# Ginzburg length of a bilayer from height spectra

**Data.** I compare two model sheets standing for monolayer (m) and bilayer (b) graphene at one temperature $T$. Their height spectra, $k_BT/[\kappa(q)q^4]$ per component, define the rigidities below, made up for the exercise and rounded. Each $\ln\kappa_i$ has an independent standard error $\sigma=$ 0.03.

| $i$ | $q_i$ (nm⁻¹) | $\kappa_i$, monolayer (eV) | $\kappa_i$, bilayer (eV) |
|---|---|---|---|
| 1 | 0.001 | 441 | 850 |
| 2 | 0.005 | 114 | 230 |
| 3 | 10 | 1.52 | 14.9 |

I want the number $d_c$ of height components and the ratios of the Ginzburg lengths and of the bare Young moduli $Y_0$.

**Model.** I treat each sheet as one classical, isotropic, tension-free continuum of dimension $D=2$ and bare rigidity $\kappa_0$, obeying the self-consistent screening equations

$$\kappa(q)=\kappa_0+k_BT\int_k\frac{Y(k)\sin^4\theta}{\kappa(p)\,p^4},$$

$$\frac1{Y(q)}=\frac1{Y_0}+\frac{d_ck_BT}{2}\int_k\frac{\sin^4\theta}{\kappa(k)\kappa(p)\,p^4}.$$

Here $\int_k=\int d^2k/(2\pi)^2$, $p=|\mathbf k+\mathbf q|$, and $\theta$ is the angle between $\mathbf k$ and $\mathbf q$.

For $q\to0$ I insert $\kappa=Aq^{-\eta}$ and $Y=Bq^{\eta_u}$ with $0<\eta<1$, so the integrals dominate the bare terms. With $s=\alpha+\beta$, Feynman parameters give

$$\int_k\frac{k^4\sin^4\theta}{k^{2\alpha}p^{2\beta}}=J(\alpha,\beta)\,q^{6-2s},\qquad J=\frac{3\,\Gamma(s-3)\Gamma(3-\alpha)\Gamma(3-\beta)}{16\pi\,\Gamma(\alpha)\Gamma(\beta)\Gamma(6-s)}.$$

Powers match if $\eta_u=2-2\eta$. Both equations then fix $A^2/B$, and they agree if

$$d_c=\frac{2J(1+\eta,\,2-\eta/2)}{J(2-\eta/2,\,2-\eta/2)}=\frac{8(1-\eta^2)}{\eta(4-\eta)},\qquad \eta=\frac4{d_c+\sqrt{16-2d_c+d_c^2}}.$$

Integrating the spectrum over $q>1/L$ gives $\langle h^2\rangle\propto L^{2\zeta}$ with roughness exponent $\zeta=1-\eta/2$.

For $D>2$ the fluctuation compliance transverse to $\mathbf q$ averages $k_ak_bk_ck_d$ and is fully symmetric. Matching it to the isotropic form $\tfrac12(1+\nu)(\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc})-\nu\delta_{ab}\delta_{cd}$ gives the Poisson ratio $\nu=-1/3$, which I continue to $D=2$.

**Exponent.** I assume that $q_1,q_2$ lie in the power-law range and $q_3$ on the plateau $\kappa=\kappa_0$, and I propagate errors to first order. Each sheet gives a slope $\ln(\kappa_1/\kappa_2)/\ln(q_2/q_1)$. The mean of the two is $\eta=$ 0.826, with error $\sigma/\ln(q_2/q_1)=$ 0.019. Through

$$\frac{\partial d_c}{\partial\eta}=-\frac{16(2\eta^2-\eta+2)}{\eta^2(4-\eta)^2}$$

this becomes $d_c=$ 0.97 ± 0.11. I therefore fix $d_c=1$, so that $\eta=$ 0.821, $\eta_u=$ 0.358 and $\zeta=$ 0.590.

**Lengths.** I define the Ginzburg length as $\ell_G=\kappa_0/\sqrt{k_BTY_0}$. Written for $\kappa/\kappa_0$ and $Y/Y_0$ against $q\ell_G$, the equations retain the single parameter $d_c$. Hence the asymptote is $\kappa=\kappa_0(q\ell)^{-\eta}$, with the same factor $\ell/\ell_G$ for both sheets. Averaging the logarithms of the first two readings gives

$$\ell=\frac1{\sqrt{q_1q_2}}\left(\frac{\kappa_3}{\sqrt{\kappa_1\kappa_2}}\right)^{1/\eta},\qquad \operatorname{var}\ln\ell=\frac{\sigma^2}{\eta^2}\left(1+\frac14+\frac14\right).$$

I find $\ell_m=$ 1.02 ± 0.05 nm and $\ell_b=$ 7.2 ± 0.3 nm. The values $q_2\ell_b=$ 0.036 and $q_3\ell_m=$ 10 put the readings on the assumed sides of the crossover. The common factor cancels in the ratio: the bilayer's Ginzburg length is longer by a factor 7.1 ± 0.4.

The plot below shows each sheet's readings together with its power law $\kappa_0(q\ell)^{-\eta}$ at $\eta=$ 0.821 and its plateau $\kappa_0=\kappa_3$. The two asymptotes meet at $q=1/\ell$, which is 0.14 nm⁻¹ for the bilayer and 0.98 nm⁻¹ for the monolayer; I do not draw the smooth crossover between them. Because the bilayer starts to stiffen only at smaller $q$, the ratio of the rigidities falls from 9.8 on the plateau to 2.0 in the power-law range.

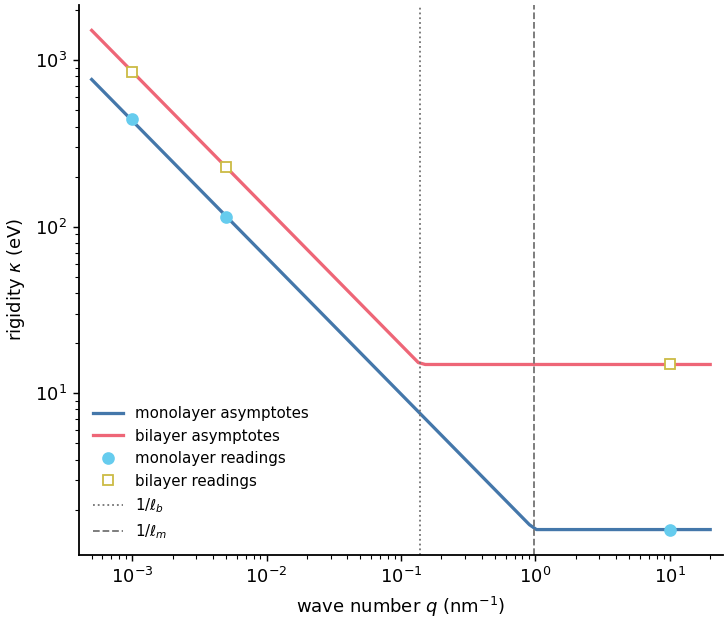

**Moduli.** Since $Y_0\propto\kappa_0^2/\ell^2$ and $\kappa_3$ enters both factors, I return to the independent readings:

$$\ln Y_0=\frac{\ln\kappa_1+\ln\kappa_2}{\eta}+\left(2-\frac2\eta\right)\ln\kappa_3+\text{const},$$

$$\operatorname{var}\ln\frac{Y_{0b}}{Y_{0m}}=2\sigma^2\left[\frac2{\eta^2}+\left(2-\frac2\eta\right)^2\right].$$

The result is $Y_{0b}/Y_{0m}=$ 1.93 ± 0.15, within one standard error of 2, the value for two layers stretched in parallel. The plateau readings contribute 6.0% of the variance, so the long-wavelength readings dominate the uncertainty.